# Reading a dielectric constant and a mass from a donor that unbinds

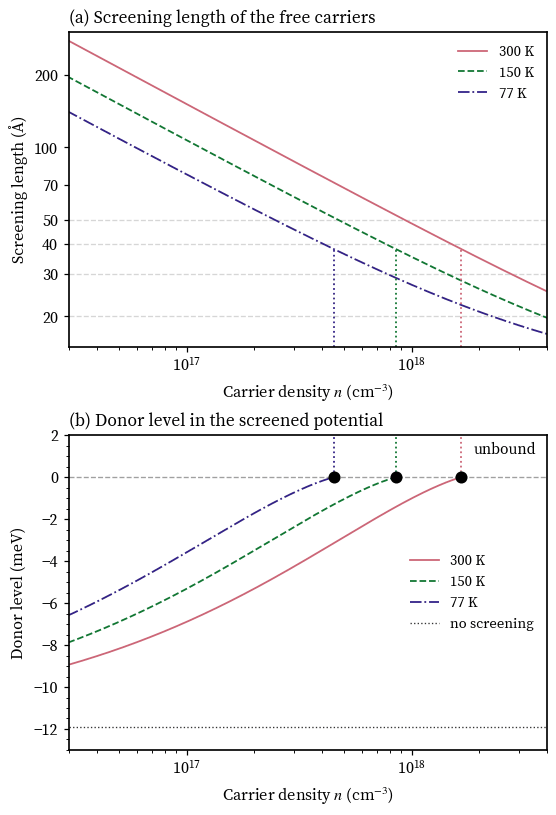

The curves come from a model: a donor in a four-valley semiconductor with isotropic mass $m$, statically screened by a carrier gas. All carriers are counted as free, even at 77 K. The level is the variational minimum for the trial function $e^{-r/a}$.

**1. What do the three unbinding points have in common?**

Carry each black dot in (b) up to the curve of the same colour in (a). The densities differ almost fourfold, yet the dotted lines all stop at one height, just below the 40 Å guide. Temperature and density affect the level only through the screening length $L$. For this trial function, binding ends when $L$ equals the effective Bohr radius $a_B$, so that height gives $a_B \approx 38$ Å.

**2. What is the background dielectric constant $\varepsilon$?**

Use the 300 K curve where it is straight. Between 200 and 100 Å, halving $L$ takes four times the density, the mark of a nondegenerate gas. There Debye screening holds:

$$\varepsilon \approx \frac{4\pi e^2 n L^2}{k_B T},\qquad e^2 = 14.4\ \text{eV Å}.$$

The curve passes 100 Å near $n = 2.3\times10^{17}$ cm⁻³, or $2.3\times10^{-7}$ Å⁻³. With $k_BT = 0.02585$ eV this gives $\varepsilon \approx 16$. No mass enters, so the estimate is independent of the donor's binding.

**3. How heavy is the electron?**

Now the donor is needed. Without screening it is a hydrogen atom with binding energy

$$E_0 = 13.6\ \text{eV}\times\frac{m/m_0}{\varepsilon^2},$$

where $m_0$ is the free-electron mass. Read $E_0$ from the lowest horizontal line in (b) and insert $\varepsilon = 16$: the result is $m \approx 0.22\,m_0$.

The two values can be checked against question 1. They predict $a_B = 0.529\ \text{Å}\times\varepsilon m_0/m \approx 38$ Å, the height at which the dotted lines stop.

**4. Where would the 300 K dot move if the screened potential were solved exactly?**

A variational energy lies above the true one, so the trial function loses the bound state too early. The exact ground state of this potential survives until $a_B/L = 1.19$, which means $L \approx 38/1.19 \approx 32$ Å. Follow the 300 K curve in (a) down to that length, slightly above the 30 Å guide, and read the density below it: about $2.4\times10^{18}$ cm⁻³.

A 16 % shorter length thus moves the threshold density up by some 45 %, because $n$ varies roughly as $L^{-2}$. At 77 K the relative shift is a little larger: that curve is already flattening as the gas becomes degenerate, and each further reduction of $L$ costs more carriers.

Run time: a run of the calculation behind this needed under 0.01 s (wall time) on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
